# Shear stiffness and the stress along [01-1]

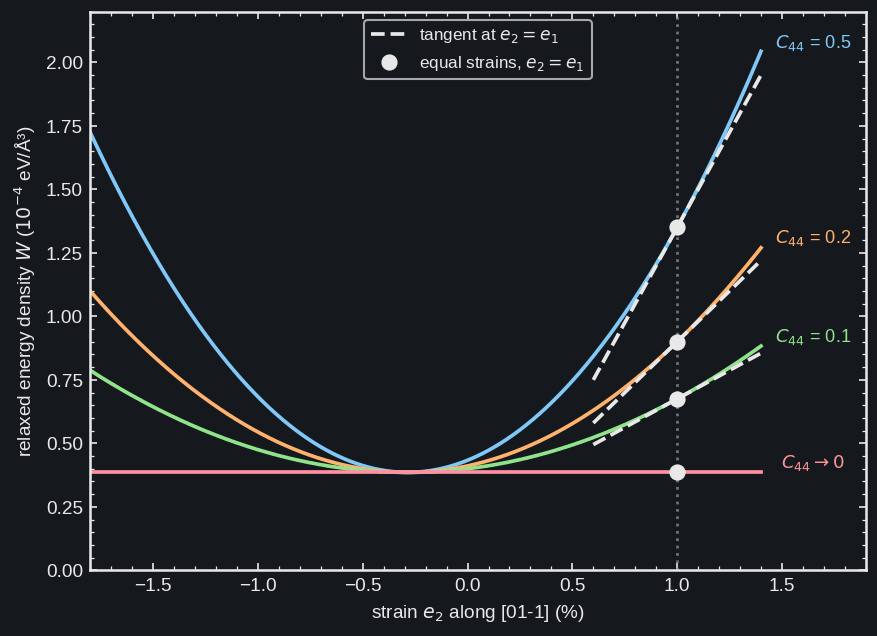

A cubic (011) film is stretched by $e_1 = 1\%$ along [100], while its strain $e_2$ along [01-1] is varied. Its surface is free, so the normal strain $e_3$ relaxes. The curves follow from linear elasticity with model constants $C_{11} = 1.0$ and $C_{12} = 0.4$; these and the labelled $C_{44}$ are in eV/Å³.

The slope of each curve is the stress $\sigma_2$ along [01-1]. At equal strains, the dashed tangent to the blue curve rises by about $1.2\times10^{-4}$ eV/Å³ over a strain of 0.008, so $\sigma_2 \approx 0.015$ eV/Å³. The tangents flatten as $C_{44}$ falls, and on the pink line the stress is gone.

The reason lies in the cube axes, where the shear is $e_{yz} = (e_3 - e_2)/2$. The remaining strains depend on $e_2$ and $e_3$ only through their sum. If shear costs nothing, the film answers any change in $e_2$ with an opposite change in $e_3$, and its energy stays constant.

The point where all four curves meet confirms this. $C_{44}$ has no influence there, so the shear must vanish: $e_3 = e_2$. The film contracts equally in both directions, as under a pure pull along [100]. Divide the strain at this point by $-e_1$ to obtain the Poisson ratio for that pull. The energy that remains there belongs to the [100] stretch, which $C_{44}\to 0$ cannot release.